# The steady-state Townsend coefficient from time-resolved swarm coefficients

## Premises and conventions

Electrons move through a uniform gas of number density $N$ in a uniform, constant electric field of magnitude $E$. We take them to be too few to alter the field or the gas, so their equations are linear. The $x$ axis points along the electron drift, opposite to the field.

Let $n(x,t)\,dx$ be the number of electrons between the planes $x$ and $x+dx$. Let $\Gamma$ be the net number crossing a plane per unit time, and $S\,dx$ the net number created in the slab per unit time, that is, ionisation minus attachment. Counting electrons gives

$$\frac{\partial n}{\partial t}+\frac{\partial \Gamma}{\partial x}=S. \tag{1}$$

We take the swarm to be hydrodynamic: flux and source are fixed by the local density and its gradients, with coefficients that are constant in space and time. As a further premise, the gradient expansion is cut off so that (1) contains no derivative above the second:

$$\Gamma=W_F\,n-D_F\frac{\partial n}{\partial x},\qquad S=R\,n-S_1\frac{\partial n}{\partial x}+S_2\frac{\partial^2 n}{\partial x^2}. \tag{2}$$

Here $R$ is the net ionisation frequency, $W_F$ the flux drift velocity and $D_F>0$ the flux longitudinal diffusion coefficient. The coefficients $S_1$ and $S_2$ allow the ionisation rate per electron to differ between the front and the rear of a swarm. The gas is unbounded unless an anode is named.

## Problem 1. The three coefficients of a pulse

Combine (1) and (2) into one equation for $n$. Then find how the electron number, the centroid and the variance of an isolated pulse change with time.

**Solution.** Inserting (2) into (1) and collecting equal derivatives gives

$$\frac{\partial n}{\partial t}=R\,n-W\frac{\partial n}{\partial x}+D\frac{\partial^2 n}{\partial x^2}, \tag{3}$$

with

$$W=W_F+S_1,\qquad D=D_F+S_2 .$$

These are the bulk drift velocity and the bulk longitudinal diffusion coefficient. We assume $W>0$ and $D>0$; $R$ may have either sign.

> **Predict.** Does the centroid of the pulse move at $W_F$ or at $W$?

Define the moments $M_k=\int x^k n\,dx$ over the whole axis, for a pulse whose tails fall faster than any power of $x$. Multiply (3) by $x^k$ and integrate by parts. The boundary terms vanish, leaving

$$\frac{dM_k}{dt}=R\,M_k+kW\,M_{k-1}+k(k-1)D\,M_{k-2}.$$

For $k=0$ this reads $dM_0/dt=RM_0$. In the averages $\langle x^k\rangle=M_k/M_0$ the term in $R$ therefore cancels, and

$$\frac{d\langle x\rangle}{dt}=W,\qquad \frac{d\langle x^2\rangle}{dt}=2W\langle x\rangle+2D .$$

With the variance $\sigma^2=\langle x^2\rangle-\langle x\rangle^2$, the three results are

$$R=\frac{d\ln M_0}{dt},\qquad W=\frac{d\langle x\rangle}{dt},\qquad D=\frac12\frac{d\sigma^2}{dt}. \tag{4}$$

The centroid moves at $W$. For $S_1>0$ the source term adds electrons at the front, where $\partial n/\partial x<0$, and takes them from the rear, which shifts the centroid on top of the motion of the electrons themselves. Following a pulse in time thus yields $R$, $W$ and $D$, which we call the time-resolved coefficients.

## Problem 2. The pulse seen from a fixed plane

Find the density $G(x,t)$ that develops from one electron released at $x=0$ at time $t=0$. How does it behave at fixed $x$ after a long time?

**Solution.** Write $n=e^{Rt}\,m(x-Wt,\,t)$. The exponential removes the growth term from (3), and the moving coordinate removes the drift term. What remains is the diffusion equation for $m$, whose solution for a unit point release is a Gaussian of variance $2Dt$. Hence

$$G(x,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left[Rt-\frac{(x-Wt)^2}{4Dt}\right]. \tag{5}$$

Its number $e^{Rt}$, centroid $Wt$ and variance $2Dt$ agree with (4).

> **Predict.** For $R>0$ the total number grows without bound. Must the density at a fixed plane do the same?

Expand the square in (5) and group the terms by their power of $t$:

$$G(x,t)=\frac{e^{Wx/2D}}{\sqrt{4\pi Dt}}\exp\left[-\frac{x^2}{4Dt}-\frac{U^2t}{4D}\right],\qquad U^2=W^2-4RD. \tag{6}$$

At long times the sign of $U^2$ decides. If $W^2>4RD$, the density at a fixed plane decays exponentially, although the pulse as a whole may grow. If $W^2<4RD$, it grows at every plane.

For $R>0$ the exponent in (5) is positive between the two points $x=(W\pm2\sqrt{RD})\,t$. The condition $W^2>4RD$ says that the rear point moves forward, so that drift carries the whole region of growth away. In that case $U$ denotes the positive root of $U^2$.

## Problem 3. Exponential steady streams

In a steady stream, the Townsend coefficient $\alpha$ is the net number of electrons created per unit length for each electron that passes: $\alpha=S/\Gamma$. Find the values of $\alpha$ that (3) allows for an exponential profile.

**Solution.** In a steady state (1) gives $S=d\Gamma/dx$, so $\alpha=\Gamma^{-1}d\Gamma/dx$. Try $n\propto e^{\kappa x}$. By (2) the flux is $\Gamma=(W_F-\kappa D_F)\,n$. Provided it does not vanish, it has the same exponent as the density, and $\alpha=\kappa$.

> **Predict.** A pulse grows by $e^{Rx/W}$ while its centroid advances by $x$, which suggests $\alpha=R/W$. Which term of (3) does this guess leave out?

Set $\partial n/\partial t=0$ in (3) and insert $n\propto e^{\alpha x}$:

$$D\alpha^2-W\alpha+R=0. \tag{7}$$

The guess leaves out the diffusion term $D\alpha^2$. An exponential profile has the curvature $\alpha^2 n$, which is positive for $\alpha\neq0$, so this term adds electrons at every plane. Equation (7) contains the bulk coefficients of (4); the flux coefficients and the source corrections enter through their sums.

The two roots are

$$\alpha_\pm=\frac{W\pm U}{2D},\qquad \alpha_++\alpha_-=\frac WD,\qquad \alpha_+-\alpha_-=\frac UD. \tag{8}$$

They are real and distinct when $W^2>4RD$, the condition found in Problem 2. For $R>0$ both are positive, so the sign of a root does not tell us which one describes the stream.

## Problem 4. Choosing the root

A source at $x=0$ is switched on and then releases $q$ electrons per unit time. Find the density after a long time, and from it the Townsend coefficient downstream of the source.

> **Predict.** Let $R\to0$ in (8). Which root describes a stream that neither gains nor loses electrons?

**Solution.** Equation (3) is linear, so the density is the sum of the pulses released at all earlier times. Labelling each pulse by its age $t$, the long-time limit is

$$n_s(x)=q\int_0^\infty G(x,t)\,dt .$$

By (6) the integral converges when $U^2>0$. For $U^2\le0$ the integrand falls no faster than $t^{-1/2}$ and the integral diverges, so the source sets up no steady state.

For $U^2>0$ we need

$$J(a)=\int_0^\infty t^{-1/2}\,e^{-a/t-bt}\,dt,\qquad a=\frac{x^2}{4D},\quad b=\frac{U^2}{4D}.$$

Differentiating with respect to $a$ brings down a factor $-1/t$. The substitution $t=a/(bt')$ leaves the exponent unchanged in form and turns the new integral back into the old one:

$$\frac{dJ}{da}=-\sqrt{\frac ba}\;J .$$

The starting value is the Gaussian integral $J(0)=\sqrt{\pi/b}$, so

$$J(a)=\sqrt{\frac\pi b}\;e^{-2\sqrt{ab}} .$$

Now $2\sqrt{ab}=U|x|/2D$ and $\sqrt{\pi/b}=\sqrt{4\pi D}/U$. Restoring the prefactor of (6),

$$n_s(x)=\frac qU\exp\left[\frac{Wx-U|x|}{2D}\right]=\begin{cases}\dfrac qU\,e^{\alpha_-x}, & x>0,\\ \dfrac qU\,e^{\alpha_+x}, & x<0.\end{cases} \tag{9}$$

As a check, a point source in (3) requires the slope of $n_s$ to drop by $q/D$ across $x=0$. Equation (9) gives the drop $(q/U)(\alpha_+-\alpha_-)$, which equals $q/D$ by (8).

Both roots have a role. The larger one describes the tail of electrons that diffuse upstream against the drift. The smaller one, which vanishes at $R=0$, describes the stream on the downstream side. The steady-state Townsend coefficient is therefore

$$\boxed{\;\alpha=\frac{W}{2D}-\sqrt{\left(\frac{W}{2D}\right)^2-\frac RD}\;} \tag{10}$$

This holds for a linear, hydrodynamic swarm obeying (2) in a uniform field and gas, with bulk coefficients $W>0$ and $D>0$ and with $4RD<W^2$. For $R<0$ it gives $\alpha<0$, a stream that decays downstream.

## Problem 5. The distance between $\alpha$ and $R/W$

Take $R>0$. Express $\alpha$ through $R/W$ and the pure number $\varepsilon=RD/W^2$. Find the condition under which $R/W$ is within a given fraction of $\alpha$, and explain the sign of the difference.

**Solution.** Multiply the numerator and denominator of $\alpha=(W-U)/2D$ by $W+U$ and use $W^2-U^2=4RD$:

$$\alpha=\frac{2R}{W+U}=\frac RW\,\frac{2}{1+\sqrt{1-4\varepsilon}}. \tag{11}$$

> **Predict.** As $\varepsilon$ rises towards its limit of $1/4$, does $\alpha W/R$ diverge or stay finite?

The square root falls from 1 to 0, so $\alpha W/R$ rises from 1 towards 2. The exponent stays finite, while the amplitude $q/U$ in (9) diverges.

For small $\varepsilon$, put $y=\alpha W/R$. Equation (7) becomes $y=1+\varepsilon y^2$, and repeated substitution starting from $y=1$ gives

$$\alpha=\frac RW\left(1+\varepsilon+2\varepsilon^2+5\varepsilon^3+\dots\right).$$

Let $\delta=1-R/(W\alpha)$ be the fraction by which $R/W$ falls short of $\alpha$. Dividing (7) by $W\alpha$ shows that $\delta=\alpha D/W$. Multiplying (7) by $D/W^2$ then gives

$$\varepsilon=\delta(1-\delta),\qquad \delta=\frac{1-\sqrt{1-4\varepsilon}}{2}. \tag{12}$$

Since $\delta$ rises with $\varepsilon$ and lies between $\varepsilon$ and $2\varepsilon$, the estimate $R/W$ is close to $\alpha$ if and only if $RD/W^2$ is small. A shortfall of at most 1 % requires $\varepsilon$ to be at most 0.0099. Equations (11) and (12) give these values:

| $\varepsilon$ | $\alpha W/R$ | $\delta$ in % |
|---|---|---|
| 0.01 | 1.01 | 1.01 |
| 0.1 | 1.13 | 11.3 |
| 0.2 | 1.38 | 27.6 |
| 0.24 | 1.67 | 40 |

> **Predict.** The density at a plane is a mixture of pulses of different ages. Does multiplication favour the young pulses or the old ones?

The frequency $R$ enters (5) through the factor $e^{Rt}$, which gives more weight to the old pulses. Differentiating with respect to $R$ at fixed $W$ and $D$ brings down a factor $t$. With $\partial U/\partial R=-2D/U$, the mean age at a plane $x>0$ follows from (9):

$$\bar t=\frac{\int_0^\infty t\,G\,dt}{\int_0^\infty G\,dt}=\frac{\partial\ln n_s}{\partial R}=\frac xU+\frac{2D}{U^2}.$$

The mean age rises by $1/U$ per unit length, which exceeds the centroid's travel time per unit length, $1/W$. The term proportional to $x$ also shows that $\partial\alpha/\partial R=1/U$. Integrating from $R=0$, where $\alpha=0$,

$$\alpha=\int_0^R\frac{dR'}{\sqrt{W^2-4R'D}}>\frac RW .$$

The stream grows faster with distance than $R/W$ because it draws on pulses that have had more time to multiply.

Equation (11) gives the size of this excess, plotted as $\alpha W/R$ against $\varepsilon$ together with the estimate $R/W$ and the series cut off after first and third order. The truncated series follow the full result at small $\varepsilon$ but stay below it. Both miss the steep rise towards 2 as $\varepsilon$ approaches $1/4$, where the steady stream ceases to exist.

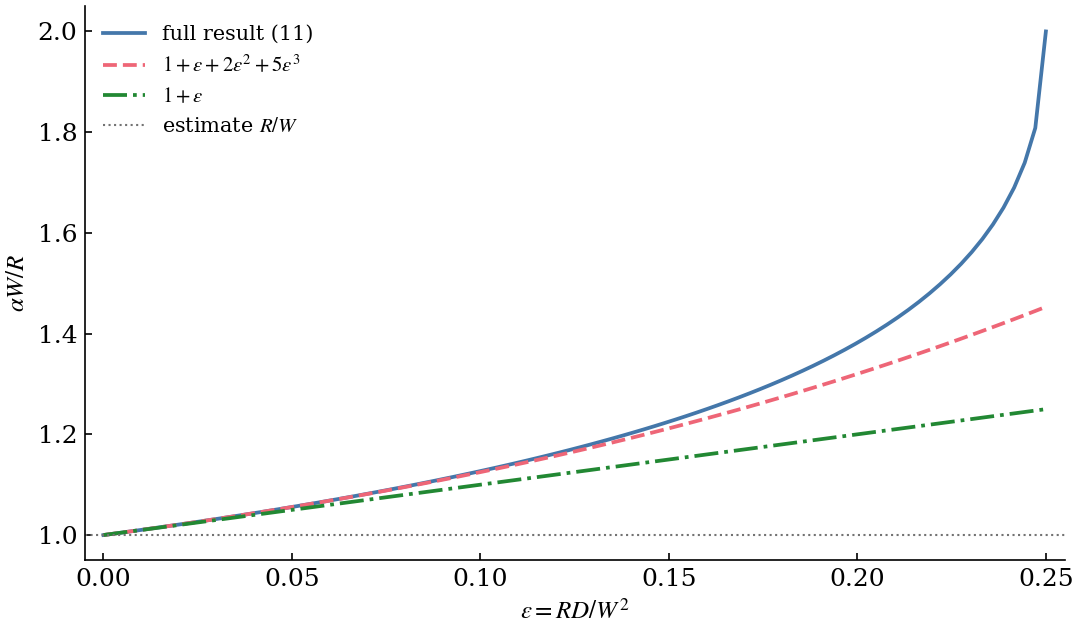

## Problem 6. Collecting the stream

Place an absorbing anode at $x=L>0$. Model it by the condition $n(L,t)=0$, and assume that (2) holds up to this plane. The upstream side remains unbounded, and $W^2>4RD$. Find the steady electron flux into the anode.

> **Predict.** The anode forces the density to zero. Does this change the exponent with which the collected flux depends on $L$?

**Solution.** Subtract from the pulse an image pulse released at $x=2L$, outside the gas:

$$G_A(x,t)=G(x,t)-e^{WL/D}\,G(x-2L,\,t).$$

Both terms obey (3). Equation (6) gives $G(-L,t)=e^{-WL/D}G(L,t)$, so $G_A$ vanishes at $x=L$ at all times.

Sum over ages with (9). For $0<x\le L$ the first term lies downstream of its source and takes the root $\alpha_-=\alpha$. The second lies upstream of its source and takes $\alpha_+$. Using the sum and the difference of the roots from (8),

$$n_A(x)=\frac qU\,e^{\alpha x}\left[1-e^{-U(L-x)/D}\right].$$

The anode depletes a layer whose decay length is $D/U$. At $x=L$ the density is zero and its slope is $-(q/D)\,e^{\alpha L}$, so (2) gives

$$\Gamma(L)=q\,\frac{D_F}{D}\,e^{\alpha L}.$$

The prefactor does not depend on $L$. For two anode distances at the same field, gas density and source strength,

$$\frac{\Gamma(L_2)}{\Gamma(L_1)}=e^{\alpha(L_2-L_1)}. \tag{13}$$

The exponent is unchanged: the slope of $\ln\Gamma$ against the anode distance is the coefficient (10).

## Problem 7. A model of hydrogen at 200 Td

Hydrogen is held at a reduced field $E/N$ of 200 Td, where the townsend (Td) is 10⁻²¹ V m². The pressure $p$ is 100 Pa and the temperature $T$ is 300 K. Represent it by an ideal model gas in which $R/N$, $W$ and $ND$ are fixed by $E/N$ at this temperature, with these assumed round values:

- reduced net ionisation frequency $R/N$: 5 × 10⁻¹⁶ m³/s;
- bulk drift velocity $W$: 3 × 10⁵ m/s;
- reduced bulk longitudinal diffusion coefficient $ND$: 8 × 10²⁴ m⁻¹ s⁻¹.

The results belong to this model and are not measured properties of hydrogen. Decide whether a steady stream exists, and find $\alpha$ and $\alpha/N$. Then find the factor by which the collected flux rises when the anode is moved from 2 cm to 12 cm at constant field, and compare it with the estimate based on $R/W$.

**Solution.** The ideal gas law $N=p/(k_BT)$, with the Boltzmann constant $k_B$, gives a density of 2.41 × 10²² m⁻³. The field is then 4.83 kV/m. The frequency $R$ is 1.21 × 10⁷ s⁻¹, and $D$ is 331 m²/s.

> **Predict.** Could a change of pressure at the same $E/N$ make the diffusion correction smaller?

The density cancels from

$$\varepsilon=\frac{(R/N)(ND)}{W^2},$$

so the relative correction is the same at every pressure of the model. Here $\varepsilon$ is 0.0444. This is below $1/4$, so a steady stream exists, and $U$ is 2.72 × 10⁵ m/s.

In (10), $W/2D$ is 452.7 m⁻¹ and the square root is 410.5 m⁻¹. Their difference is the Townsend coefficient:

**$\alpha$ = 42.2 m⁻¹.**

By (11) the reduced coefficient $\alpha/N=2(R/N)/(W+U)$ is independent of pressure. Its value is 1.75 × 10⁻²¹ m². The other root, $\alpha_+$, is 863 m⁻¹, and the depleted layer at the anode has a decay length $D/U$ of 1.22 mm.

The estimate $R/W$ is 40.2 m⁻¹. It falls short of $\alpha$ by 4.66 %, in agreement with (12).

> **Predict.** Will the estimated flux ratio be too low by the same percentage, by less or by more?

The anode moves by $\Delta L=L_2-L_1$, which is 10 cm. By (13) the collected flux rises by the factor $e^{\alpha\Delta L}$, which is 68.1. The centroid of a pulse covers the same distance in 333 ns, and in that time the pulse grows by $e^{R\Delta L/W}$, which is 55.9. The ratio of the two factors is

$$\frac{e^{R\Delta L/W}}{e^{\alpha\Delta L}}=e^{-\delta\,\alpha\Delta L}.$$

The shortfall $\delta$ is multiplied in the exponent by $\alpha\Delta L$, here 4.22. Using $R/W$ in place of (10) therefore underestimates the flux ratio of the model by 17.9 %, more than the 4.66 % by which it underestimates the Townsend coefficient.